Soft elastic constant of a cooperative Jahn–Teller crystal

A strain that splits the degenerate ground level of an ion changes the populations of the split states. The change lowers the free energy, so less stress is needed to hold the strain. We derive the resulting elastic constant c(T) for a crystal of interacting Jahn–Teller ions and find the conditions under which it vanishes at the ordering temperature.

1. Premises

(a) A crystal of volume V contains N symmetry-equivalent Jahn–Teller sites, with number density n = N/V. Each site carries an orbital doublet whose two basis states do not depend on the nuclear coordinates. Other electronic levels and the spin are left out.

(b) One homogeneous, symmetry-lowering strain e is varied, and the other strain components are held at zero. Without the Jahn–Teller coupling its energy is V c₀e²/2, where the bare elastic constant c₀ is positive and independent of temperature. The strain splits the doublet at site i through the term −γeσᵢ, where σ = diag(1, −1) and γ is a nonzero energy.

(c) The remaining nuclear motions are harmonic and obey periodic boundary conditions in the strained crystal. Their real, mass-weighted normal coordinates Q_α have momenta P_α and frequencies ω_α > 0, rigid translations being omitted. The Q_α are measured from the positions of equilibrium that the uncoupled lattice has at the strain e, so there is no term in eQ_α. They couple linearly to the same operators σᵢ, with coefficients a_αi. Neither ω_α nor a_αi depends on e.

(d) The strain is static and the crystal is a single domain in equilibrium at temperature T. The elastic constant is therefore the isothermal one. Boltzmann's constant is written k.

(e) The interaction between sites is treated in the mean-field approximation, defined in Section 3.

Premises (a) to (c) give the Hamiltonian

H = V c₀e²/2 − γe Σᵢ σᵢ + Σ_α (P_α² + ω_α²Q_α²)/2 − Σ_α Q_α Σᵢ a_αi σᵢ.   (1)

2. Elimination of the vibrations

Every σᵢ commutes with H. Each assignment of eigenvalues to the σᵢ thus defines one potential surface for the nuclei. The electronic state belonging to it is independent of the Q_α, so the derivative couplings between surfaces vanish, and the Born–Oppenheimer separation holds for (1) without approximation.

On a given surface A_α = Σᵢ a_αi σᵢ is a number, and we can complete the square:

ω_α²Q_α²/2 − A_αQ_α = ω_α²(Q_α − A_α/ω_α²)²/2 − A_α²/(2ω_α²).   (2)

Each oscillator is displaced and keeps its frequency. The vibrational free energy is therefore the same on every surface and at every strain, and we drop it. The last terms of (2) add up to

−(1/2) Σᵢⱼ Kᵢⱼ σᵢσⱼ,   with Kᵢⱼ = Σ_α a_αi a_αj/ω_α².   (3)

Since σᵢ² = 1, a term with i = j is the constant −Kᵢᵢ/2, the Jahn–Teller stabilisation of one site, and we drop it too. Put Jᵢⱼ = Kᵢⱼ for i ≠ j and Jᵢᵢ = 0. What remains is

H_eff = V c₀e²/2 − γe Σᵢ σᵢ − (1/2) Σᵢⱼ Jᵢⱼ σᵢσⱼ.   (4)

Two energies will describe the uniform response:

λ = Σⱼ Jᵢⱼ,   μ = nγ²/c₀.   (5)

The sum λ is the same for every i because the sites are equivalent, and we allow it either sign. It measures the interaction at fixed homogeneous strain. The energy μ is positive and will turn out to be the interaction carried by that strain.

3. Mean-field free energy

The steps of this section and the next use the form (4) but not the number of levels, so we write them for a general diagonal σ.

By the Gibbs–Bogoliubov inequality, the value of ⟨H_eff⟩ − TS in any trial state, with S its entropy, is an upper bound on the free energy. The mean-field approximation takes the lowest such bound among products of single-site states. For a given mean value m = ⟨σ⟩, the single-site state of greatest entropy is

ρ = exp(hσ/kT)/z(h),   z(h) = Tr exp(hσ/kT),   m = kT d(ln z)/dh.   (6)

Here h is a field with the dimension of energy. The single-ion susceptibility is the response of m to this field. Differentiating (6) gives

g = dm/dh = (⟨σ²⟩ − m²)/kT.   (7)

This is a variance divided by kT and is positive, so h can be regarded as a function of m. The entropy term of one site is

φ(m) = kT Tr(ρ ln ρ) = hm − kT ln z(h).

When this is differentiated with respect to m, the terms containing dh/dm cancel by (6). Hence

φ′(m) = h,   φ″(m) = 1/g.   (8)

In a product state ⟨σᵢσⱼ⟩ = mᵢmⱼ for i ≠ j, and the trial free energy is

F = V c₀e²/2 − γe Σᵢ mᵢ − (1/2) Σᵢⱼ Jᵢⱼ mᵢmⱼ + Σᵢ φ(mᵢ).   (9)

For a uniform state, mᵢ = m, the free energy per site is

f(e, m) = c₀e²/(2n) − γem − λm²/2 + φ(m).   (10)

4. The elastic constant

At a given strain, m takes the value that minimises f. With (8), the condition ∂f/∂m = 0 reads

h = γe + λm.   (11)

Each ion feels the strain and the mean field of the other ions. The solution is a local minimum when ∂²f/∂m² = 1/g − λ is positive, that is, when 1 − λg > 0.

A small change of strain acts equally on all sites and changes m by dm = g dh = g(γ de + λ dm). Solving for dm gives

dm/de = γg/(1 − λg).   (12)

The stress X conjugate to e is the total derivative of the free energy per volume, nf. The implicit dependence through m contributes nothing because ∂f/∂m = 0, so

X = n ∂f/∂e = c₀e − nγm.   (13)

The elastic constant is c = dX/de. Inserting (12) and using nγ² = μc₀, we find

c = c₀ − nγ²g/(1 − λg) = c₀[1 − μg/(1 − λg)],

or

c(T)/c₀ = [1 − (λ + μ)g]/(1 − λg).   (14)

This is the general result for a uniform state under the stated premises, with g evaluated in that state. Since μ, g and 1 − λg are positive, c is smaller than c₀ whatever the sign of γ.

The numerator and the denominator each belong to a susceptibility of the crystal. Add a probe term −bσᵢ at every site, so that b is added to the right side of (11). At fixed strain dm = g(λ dm + db). At fixed stress (13) gives γ de = μ dm, and then dm = g[(λ + μ)dm + db]. The two values of dm/db are

χ_e = g/(1 − λg),   χ_X = g/[1 − (λ + μ)g],   (15)

and c/c₀ = χ_e/χ_X. The elastic constant vanishes where the susceptibility of the free crystal diverges while that of the clamped crystal stays finite.

5. The doublet and its ordering temperature

For σ = diag(1, −1) we have z = 2 cosh(h/kT) and ⟨σ²⟩ = 1. Equations (6) and (7) become

m = tanh(h/kT),   g = (1 − m²)/kT.   (16)

Integrating φ′ = kT artanh m from φ(0) = −kT ln 2 gives

φ(m) = φ(0) + kT(m²/2 + m⁴/12 + m⁶/30 + …).   (17)

All coefficients of the series are positive, because those of artanh m are.

To find which order appears first, we return to (9) and let the mᵢ differ. Let the crystal be free of the stress X. Minimising (9) with respect to e gives e = nγm̄/c₀, where m̄ is the average of the mᵢ. The first two terms of (9) then add up to −Nμm̄²/2, and

F = −(1/2) Σᵢⱼ Mᵢⱼ mᵢmⱼ + Σᵢ φ(mᵢ),   Mᵢⱼ = Jᵢⱼ + μ/N.   (18)

The homogeneous strain thus acts as an interaction of equal strength between all sites.

The matrix M is real and symmetric. By (5) the uniform pattern is an eigenvector, with eigenvalue λ + μ. The other eigenvectors can be chosen orthogonal to it, so that Σᵢ mᵢ = 0. The term μ/N gives zero on them, and their eigenvalues J(q) are those of the matrix Jᵢⱼ. By translational symmetry they are waves of wave vector q ≠ 0, together with patterns staggered within the cell if a primitive cell holds several sites. Let J* be the largest J(q), and let Λ be the larger of λ + μ and J*. The trace of M is μ, so Λ is positive.

The quadratic form obeys Σᵢⱼ Mᵢⱼ mᵢmⱼ ≤ Λ Σᵢ mᵢ². Together with (17) this gives

F − F₀ ≥ (1/2)(kT − Λ) Σᵢ mᵢ²,

where F₀ is the value with all mᵢ = 0. For kT > Λ the disordered state is therefore the absolute minimum. For kT < Λ, a small amplitude of the eigenvector belonging to Λ makes the quadratic part of F − F₀ negative, and the crystal orders. The ordering temperature T_D is given by

kT_D = max(λ + μ, J*).   (19)

Above T_D we have m = 0 and g = 1/kT. The condition 1 − λg > 0 holds because kT > λ + μ, and (14) becomes

c(T)/c₀ = (kT − λ − μ)/(kT − λ) = 1 − μ/(kT − λ).   (20)

The elastic constant tends to c₀ at high temperature and falls monotonically on cooling. The expression (20) has its zero at the temperature T₀ defined by

kT₀ = λ + μ.   (21)

Whether the disordered crystal reaches this zero depends on which eigenvalue wins in (19).

6. Ferrodistortive order

Suppose λ + μ ≥ J*, so that T_D = T₀. The bound on the quadratic form gives F ≥ Σᵢ [−kT₀mᵢ²/2 + φ(mᵢ)]. Every term of this sum is least at the same value of m, and a uniform state attains the bound. The ordered state can therefore be taken uniform: all sites distort alike, which is the meaning of ferrodistortive order. Equation (20) gives c(T_D) = 0.

Below T_D, the condition X = 0 gives the spontaneous strain e = nγm/c₀. Then (11) becomes h = (λ + μ)m, and (16) yields

m = tanh(T_D m/T),   that is,   T/T_D = m/artanh m for m ≠ 0.   (22)

The ratio m/artanh m falls monotonically from 1 to 0 as m goes from 0 to 1. There is thus one pair of solutions ±m for each T < T_D, corresponding to two domains, and m grows continuously from zero. With g = (1 − m²)/kT, equation (14) gives for either domain

c(T)/c₀ = [kT − (λ + μ)(1 − m²)]/[kT − λ(1 − m²)].   (23)

This is positive. For 0 < m < 1, artanh m is the integral of the increasing function 1/(1 − x²) from 0 to m, so artanh m < m/(1 − m²). By (22) it follows that T/T_D > 1 − m², which makes the numerator positive. The denominator exceeds the numerator by μ(1 − m²), so the condition 1 − λg > 0 is met as well.

Near the transition, expansion of (22) gives T/T_D = 1 − m²/3 + O(m⁴), or m² ≈ 3(T_D − T)/T_D. To first order in T_D − T the numerator of (23) is k(T − T_D) + kT_D m² = 2k(T_D − T). The denominators of (20) and (23) both tend to μ. To leading order, therefore,

c/c₀ ≈ k(T − T_D)/μ above T_D,   c/c₀ ≈ 2k(T_D − T)/μ below T_D.   (24)

The elastic constant vanishes linearly from both sides, twice as steeply from below. As T → 0, the factor 1 − m² = 1/cosh²(T_D m/T) falls exponentially, so g → 0 and c returns to c₀. The ions then occupy the lower level, and a small strain no longer changes the populations.

7. Non-uniform order

Suppose instead that J* > λ + μ. Then kT_D = J*, and the crystal orders before T₀ is reached. Equation (20) holds down to T_D, where it gives

c(T_D)/c₀ = (J* − λ − μ)/(J* − λ).   (25)

The numerator is positive and the denominator exceeds it by μ, so the ratio lies strictly between 0 and 1. The pattern that becomes unstable has Σᵢ mᵢ = 0 and drops out of the term −γe Σᵢ mᵢ in (9). Its diverging susceptibility therefore does not enter the elastic constant of the disordered phase, which stays finite at the transition.

8. Illustration: (c₁₁ − c₁₂)/2 in a model of NiCr₂O₄

We take a model of a cubic spinel in which the nickel sites are the Jahn–Teller sites. Its level scheme and all its parameters are assumed, so the results belong to the model and are not data on the compound.

Choose the tetragonal strain, free of volume change to first order,

ε_xx = ε_yy = −e/(2√3),   ε_zz = e/√3.

The energy density of a cubic crystal under diagonal strains is

(c₁₁/2)(ε_xx² + ε_yy² + ε_zz²) + c₁₂(ε_xx ε_yy + ε_yy ε_zz + ε_zz ε_xx).

For our strain it equals (c₁₁ − c₁₂)e²/4. The constant c of the cubic phase is therefore (c₁₁ − c₁₂)/2.

Assume that each site has tetrahedral symmetry and carries an orbital triplet, with states labelled x, y, z after the cube axes and no spin–orbit coupling. Let the triplet couple to tetragonal and orthorhombic distortions, and to no others, through the pair of operators

σ = diag(−1, −1, 2)/√2,   τ = √(3/2) diag(1, −1, 0).

Both are diagonal, so the vibrations are eliminated as in Section 2. The pair spans the irreducible representation E of the site group. By Schur's lemma the single-site term of (3) is then proportional to σ² + τ² = 2 and is again a constant. By the same lemma the coupling summed over the other sites has one value λ for both operators and does not mix them. We assume that the order is uniform and tetragonal about z, so that ⟨τ⟩ = 0. Equations (10) to (14) then apply, with the trace in (6) taken over three states. In the cubic phase m = 0 and ⟨σ²⟩ = 1, so g = 1/kT and (20) holds unchanged.

The ordering temperature must be found afresh, since (19) rested on the series (17). Write the populations of x, y, z as (1 − s)/3, (1 − s)/3 and (1 + 2s)/3, which gives m = √2 s. At zero stress the free energy per site, measured from that of the cubic phase, is

Δf = −kT₀s² + (kT/3)[(1 + 2s) ln(1 + 2s) + 2(1 − s) ln(1 − s)].   (26)

It is stationary where 3T₀s = T ln[(1 + 2s)/(1 − s)]. At s = 1/2 this condition reads 3T₀/2 = 2T ln 2, and Δf = −kT₀/4 + (kT/3) ln 2. Both the stationarity condition and Δf = 0 are thus satisfied at s = 1/2 when T equals

T_D = 3T₀/(4 ln 2) = 1.082 T₀.   (27)

The second derivative of Δf is 2kT/[(1 + 2s)(1 − s)] − 2kT₀. It has at most two zeros, so Δf has at most two minima. At the temperature (27) it is positive at s = 0 and at s = 1/2, so these are the two minima, and they have equal depth. The square bracket in (26) is positive for s ≠ 0, so Δf rises with T at every such s. The cubic phase is therefore the absolute minimum above (27) and ceases to be so below it. The transition of the triplet is discontinuous: s jumps from 0 to 1/2 before T₀ is reached.

Assume n = 1.5 × 10²² cm⁻³, c₀ = 80 GPa, γ = 0.8 eV and λ = 5 meV. Equations (5), (21) and (27) give

μ = 19.2 meV,   T₀ = 281 K,   T_D = 304 K.

Equation (20) then gives the following values in the cubic phase.

T = 800 K:   c/c₀ = 0.699,   (c₁₁ − c₁₂)/2 = 55.9 GPa
T = 500 K:   c/c₀ = 0.495,   (c₁₁ − c₁₂)/2 = 39.6 GPa
T = 400 K:   c/c₀ = 0.348,   (c₁₁ − c₁₂)/2 = 27.8 GPa
T = 330 K:   c/c₀ = 0.180,   (c₁₁ − c₁₂)/2 = 14.4 GPa
T = T_D:   c/c₀ = 0.0937,   (c₁₁ − c₁₂)/2 = 7.49 GPa

At T_D the mean value m jumps to 1/√2 and the strain to e = nγ/(√2 c₀). The cell elongates along z, with ε_zz − ε_xx = (√3/2)e = 1.47 %. A ferrodistortive doublet with the same λ and μ would follow (20) to zero at 281 K. The triplet model follows the same curve until its discontinuous transition intervenes, 23 K higher, where (c₁₁ − c₁₂)/2 has fallen to 9.4 % of its bare value.

The temperature runs from T₀ upward in the figure, which shows (c₁₁ − c₁₂)/2 from (20) with c₀ = 80 GPa, λ = 5 meV and μ = 19.2 meV held fixed. The constant lies well below c₀ even far above the transition and falls ever more steeply on cooling. The cubic phase of the triplet ends at the vertical line, at 7.49 GPa, and only the doublet follows the last stretch of the curve to zero in equilibrium.

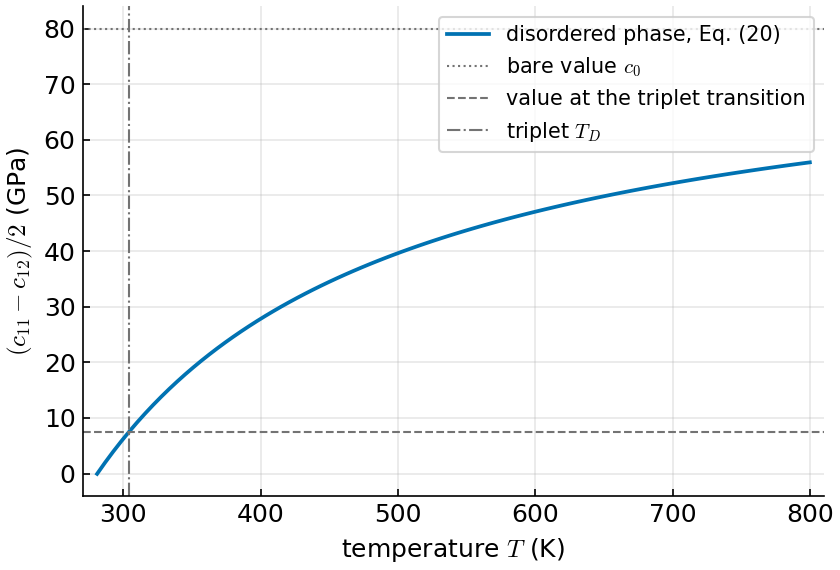

